# Peak drain voltage of a GaN switch that turns off into an inductance

A model GaN transistor, with a drain-voltage limit of 100 V, connects an inductance $L$ to ground. The other end of $L$ is tied to a constant supply $V_d$ of 48 V. The transistor carries the current $I$ and is then turned off. The task is to find the highest drain voltage $V_p$ that follows.

Cover each answer below and commit to a prediction before you read on.

## 1. Circuit, conventions and the claim

- $V$ is the drain-source voltage. The current $i$ is positive when it flows from the supply through $L$ into the drain node.
- The gate is held at the source potential after turn-off. $C(V)=dQ/dV$ is the differential capacitance of the drain node, and $Q(0)=0$.
- $C(V)$ lies between two positive bounds $C_{\min}$ and $C_{\max}$ and is continuous apart from finitely many steps.
- Turn-off is ideal: at $t=0$ the channel current drops to zero in no time, with $V=0$ and $i=I\ge 0$.
- After that the drain node takes displacement current alone. There is no channel current, leakage, avalanche current, clamp or resistance.

Kirchhoff's laws then read

$$L\frac{di}{dt}=V_d-V,\qquad C(V)\frac{dV}{dt}=i. \tag{1}$$

The claim is that the first peak $V_p$ satisfies

$$\frac{LI^2}{2}=\int_0^{V_p}C(V)\,(V-V_d)\,dV,\qquad V_p>V_d, \tag{2}$$

and that for constant $C$ this gives

$$V_p=V_d+\sqrt{V_d^2+\frac{LI^2}{C}}. \tag{3}$$

**Predict.** At the moment when $V$ passes $V_d$, is the current rising, falling or at its maximum?

**Answer.** It is at its maximum. By (1), $di/dt$ is positive below $V_d$, zero at $V_d$ and negative above it.

This settles that a peak exists. While $V<V_d$ the current grows, so it is positive after $t=0$ even if $I=0$. The voltage therefore keeps rising at a rate that does not shrink to zero, and it passes $V_d$. Once $V$ has reached some $V_1>V_d$, the current falls at least as fast as $(V_1-V_d)/L$ for as long as it is positive. It reaches zero after a finite time. At that instant $dV/dt=0$, and this is the first peak, which lies above $V_d$.

Define

$$F(V)=\int_0^{V}C(u)\,(u-V_d)\,du. \tag{4}$$

Above $V_d$ the integrand is positive, so $F$ increases strictly there. Hence (2) has at most one solution above $V_d$. Each route below has to show that the peak is that solution.

## 2. First route: energy balance

**Predict.** Two sources feed energy into the drain capacitance on the way to the peak. One is the inductance. What is the other?

**Answer.** The supply. Charge flows through it in the forward direction until the peak, so it delivers energy too.

Multiply the first equation of (1) by $i$:

$$L\,i\frac{di}{dt}=V_d\,i-V\,i .$$

Integrate from turn-off to a later time. The left side gives the change of magnetic energy, $L(i^2-I^2)/2$. On the right, the second equation of (1) gives $i\,dt=C(V)\,dV$, so time drops out:

$$\frac{L i^2}{2}-\frac{LI^2}{2}=V_d\int_0^V C(u)\,du-\int_0^V u\,C(u)\,du .$$

The first integral, multiplied by $V_d$, is the energy delivered by the supply. The second is the energy stored in the capacitance. In terms of (4),

$$\frac{L i^2}{2}+F(V)=\frac{LI^2}{2}. \tag{5}$$

**Predict.** What condition picks out the peak in (5)?

**Answer.** $i=0$, because $C\,dV/dt=i$ and $C>0$. Setting $i=0$ and $V=V_p$ gives $F(V_p)=LI^2/2$, which is (2).

For constant $C$ the integral is elementary:

$$\frac{LI^2}{2}=C\left(\frac{V_p^2}{2}-V_dV_p\right)
\quad\Longrightarrow\quad
V_p^2-2V_dV_p-\frac{LI^2}{C}=0 .$$

The two roots are $V_d\pm\sqrt{V_d^2+LI^2/C}$.

**Predict.** Which sign belongs to the peak?

**Answer.** The plus sign, since the peak lies above $V_d$. The result is (3).

## 3. Second route: solve for the motion, then join the pieces

This route uses no energy. It solves (1) in time for constant $C$, and then builds a general $C(V)$ from steps.

### Constant capacitance

Eliminating $i$ from (1) gives

$$LC\,\frac{d^2V}{dt^2}+V=V_d,\qquad V(0)=0,\qquad \frac{dV}{dt}(0)=\frac{I}{C}.$$

With $\omega=1/\sqrt{LC}$ and $Z=\sqrt{L/C}$ the solution is

$$V(t)=V_d-V_d\cos\omega t+ZI\sin\omega t. \tag{6}$$

**Predict.** The oscillation about $V_d$ has a cosine part of size $V_d$ and a sine part of size $ZI$. What is its amplitude?

**Answer.** The parts are a quarter period apart, so their squares add:

$$V(t)=V_d+\sqrt{V_d^2+Z^2I^2}\;\cos(\omega t-\theta_p),\qquad
\theta_p=\pi-\arctan\frac{ZI}{V_d}. \tag{7}$$

To check the angle, expand the cosine. The amplitude times $\cos\theta_p$ must equal $-V_d$, and the amplitude times $\sin\theta_p$ must equal $ZI$. Both hold for the stated $\theta_p$, which lies between $\pi/2$ and $\pi$. The first peak comes at

$$t_p=\theta_p\sqrt{LC}, \tag{8}$$

and since $Z^2=L/C$, its height is (3).

### A capacitance made of steps

Now let $C$ have the constant value $C_k$ for $V_k<V<V_{k+1}$, with $V_0=0$, finitely many steps and a last slice without upper end. The trajectory enters slice $k$ with voltage $V_k$ and current $i_k$. Let $\tau$ be the time since entry, $\omega_k=1/\sqrt{LC_k}$ and $Z_k=\sqrt{L/C_k}$. The solution of (1) in the slice is

$$V-V_d=(V_k-V_d)\cos\omega_k\tau+Z_ki_k\sin\omega_k\tau,$$

$$Z_k i=Z_ki_k\cos\omega_k\tau-(V_k-V_d)\sin\omega_k\tau .$$

**Predict.** Take $V-V_d$ as the horizontal and $Z_ki$ as the vertical coordinate of a point. What curve does the point follow inside one slice?

**Answer.** The two lines are a rotation by the angle $\omega_k\tau$, so the point moves clockwise on a circle about the origin:

$$(V-V_d)^2+Z_k^2i^2=(V_k-V_d)^2+Z_k^2i_k^2. \tag{9}$$

**Predict.** At the border between two slices $C$ jumps. Which of $V$, $i$ and $dV/dt$ stay continuous?

**Answer.** $V$ and $i$ do. The current is continuous because the voltage across $L$ is finite, and $V$ is continuous because $i$ is finite and $C\ge C_{\min}$. The slope $dV/dt=i/C$ jumps when $i\neq0$. The exit values of one slice are therefore the entry values of the next.

Apply (9) at the exit of slice $k$, multiply by $C_k$ and use $C_kZ_k^2=L$:

$$L\,(i_k^2-i_{k+1}^2)=C_k\left[(V_{k+1}-V_d)^2-(V_k-V_d)^2\right]. \tag{10}$$

**Predict.** What happens to the left sides when (10) is added up from the first slice to the one that contains the peak?

**Answer.** They telescope. The first current is $I$ and the last is zero. With the upper end of the last slice replaced by $V_p$,

$$LI^2=\sum_k C_k\left[(V_{k+1}-V_d)^2-(V_k-V_d)^2\right].$$

Each bracket equals $2\int_{V_k}^{V_{k+1}}(V-V_d)\,dV$. Since $C_k$ is constant in its slice, it can go under the integral, and the sum becomes twice the integral in (2). The claim is proved for every stepped capacitance.

### From steps to a general capacitance

Stop the same sum at an arbitrary point of the trajectory instead of the peak. It then gives

$$\frac{L i^2}{2}+F(V)=\frac{LI^2}{2} \tag{11}$$

for a stepped capacitance at every time. The relation survives the reversal of the current, because the circles (9) continue through $i=0$. If the trajectory goes to $V<0$, extend $C$ there by its value at $V=0$.

For a general $C(V)$, choose a voltage $B$ above its first peak and hold $C$ constant beyond $B$ and below zero. This leaves the motion up to the peak unchanged. Approximate $C$ by stepped functions $C_n$ within the same positive bounds, whose largest deviation $\delta_n$ from $C$ tends to zero.

**Predict.** Which variable makes the comparison of the two motions simplest: voltage or charge?

**Answer.** Charge, because (1) becomes

$$\frac{dq}{dt}=i,\qquad L\frac{di}{dt}=V_d-V(q),$$

where $V(q)$ is the inverse of $Q(V)$. This inverse has a slope of at most $1/C_{\min}$. The stepped charge curves differ from $Q$ by at most $B\delta_n$, so their inverses differ from $V(q)$ by at most $B\delta_n/C_{\min}$. By Grönwall's inequality the stepped trajectories converge to the true one on every finite time interval. The functions $F_n$ converge to $F$ on every bounded voltage range.

Relation (11) therefore passes to the limit at each fixed time. At the first peak of the true trajectory $i=0$, and (2) follows.

## 4. What each route assumes

Both routes rest on the premises of Section 1: constant $V_d$ and $L$, one series loop, ideal turn-off at $V=0$, a capacitance that depends on $V$ alone, and no conduction or loss after turn-off.

| | Energy balance | Motion in time |
|---|---|---|
| Starting step | multiply the loop equation by $i$ and integrate | solve the linear loop equation for constant $C$ |
| Role of $C=C(V)$ | makes the stored energy a function of $V$ | makes the slices fixed intervals of $V$ |
| Further tool for general $C$ | none | uniform approximation by steps and Grönwall's inequality |
| Gives for constant $C$ | $V_p$ | $V_p$ and the time $t_p$ |

**Predict.** Suppose the capacitance followed one curve while $V$ rises and another while it falls. Would (2) still give the first peak?

**Answer.** Yes, with the rising curve in the integral. Up to the first peak $V$ does not fall, so the falling curve does not enter.

**Predict.** Suppose a resistance $R_s>0$ is put in series with $L$. What changes in the energy balance?

**Answer.** The loop equation gains the term $-R_si$ on its right side. At the peak this gives

$$F(V_p)=\frac{LI^2}{2}-\int_0^{t_p}R_s\,i^2\,dt ,$$

where $t_p$ is now the time of the damped peak. The right side is smaller than before. If the peak lies above $V_d$, where $F$ increases, it is lower than the lossless one. If it does not lie above $V_d$, it is lower as well.

## 5. The 48 V circuit in numbers

Take a turn-off current of 20 A, an assumed inductance of 2 nH and an assumed constant capacitance of 500 pF. These are values of the model circuit.

**Predict.** Does the peak stay below the limit of 100 V?

**Answer.** It does not. The sine part is $ZI$ = 40 V, and (3) gives $V_p$ = 110.5 V, reached 2.45 ns after turn-off. The limit does not enter (1), so nothing in the model holds the voltage at that value. The result is the voltage that the circuit imposes on a transistor that remains non-conducting.

The energy account at the peak is:

| Contribution | Energy (nJ) |
|---|---|
| from the inductance, $LI^2/2$ | 400.0 |
| from the supply, $V_dCV_p$ | 2652 |
| stored in the capacitance, $CV_p^2/2$ | 3052 |

The first two add up to the third. Here the supply contributes more than the inductance.

**Predict.** With constant $C$, how far must the current be reduced to keep $V_p$ at or below the limit $V_R$?

**Answer.** Set $V_p\le V_R$ in (3), move $V_d$ to the other side and square:

$$I\le\sqrt{\frac{C\,V_R\,(V_R-2V_d)}{L}},\qquad V_R\ge 2V_d .$$

For the model circuit the bound is 10 A.

## 6. Why a falling capacitance raises the floor

**Predict.** Let $I$ tend to zero. Does the overvoltage vanish?

**Answer.** No. For constant $C$, (3) tends to $2V_d$, which is 96 V here.

Now let $C(V)$ be a function that nowhere increases with $V$. Pair the voltages $V_d+x$ and $V_d-x$:

$$F(2V_d)=\int_0^{V_d}x\,\left[C(V_d+x)-C(V_d-x)\right]dx\le 0 .$$

The peak needs $F(V_p)=LI^2/2\ge0$, and $F$ increases above $V_d$. Hence

$$V_p\ge 2V_d$$

for every such capacitance and every turn-off current.

To see the size of the effect, assume a stepped model: $C_a$ = 1000 pF below $V_s$ = 20 V and $C_b$ = 400 pF above it. Two terms of the sum in Section 3 give

$$V_p=V_d+\sqrt{(V_s-V_d)^2+\frac{LI^2+C_a\left[V_d^2-(V_s-V_d)^2\right]}{C_b}} .$$

| Turn-off current | $V_p$ (V), stepped model |
|---|---|
| tending to zero | 115.7 |
| 20 A | 129.1 |

The first entry already exceeds 100 V. Since $V_p$ grows with $I$, no turn-off current keeps this stepped model within its limit at a supply of 48 V.

At which turn-off currents does each capacitance model keep the peak within the limit? The plot shows $V_p$ against $I$ for the constant capacitance of 500 pF and for the stepped model, with $V_d$ = 48 V and $L$ = 2 nH held fixed. The curve for constant $C$ starts at $2V_d$ and crosses the limit at 10 A, whereas the stepped curve lies above the limit from the start.

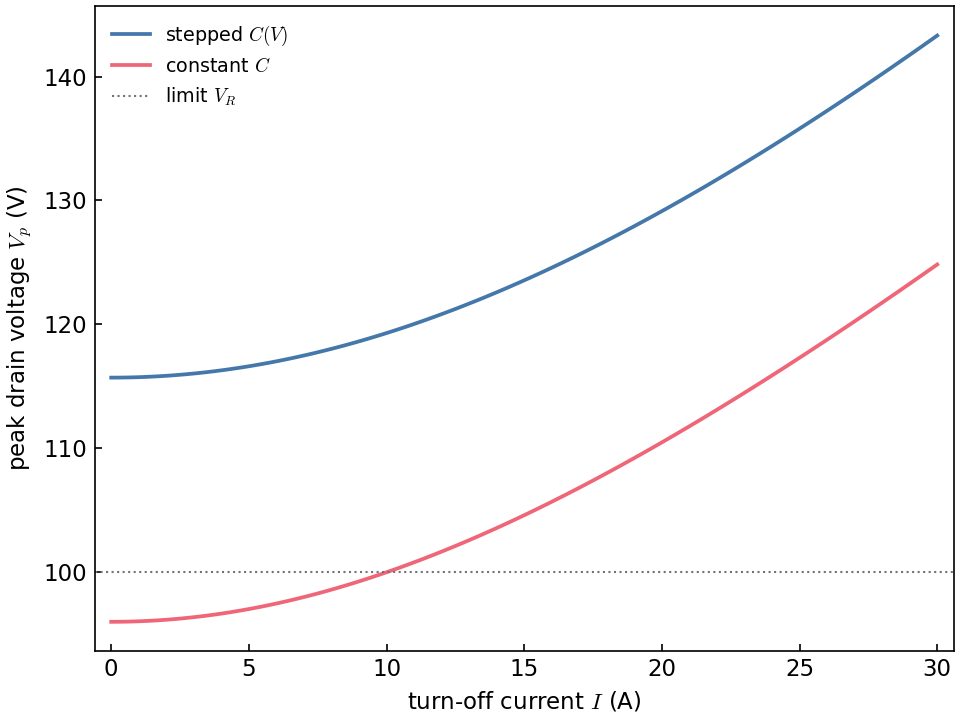

**Predict.** Which supply voltage would bring the peak at 20 A down to the limit? Try to solve (2) for $V_d$ before you read on.

**Answer.** Equation (2) is linear in $V_d$. With $V_p=V_R$,

$$V_d=\frac{\displaystyle\int_0^{V_R}C(V)\,V\,dV-\frac{LI^2}{2}}{\displaystyle\int_0^{V_R}C(V)\,dV}.$$

For the stepped model the integrals are $\left[C_aV_s^2+C_b(V_R^2-V_s^2)\right]/2$ and $C_aV_s+C_b(V_R-V_s)$. The supply that puts the peak at 100 V is 33.1 V.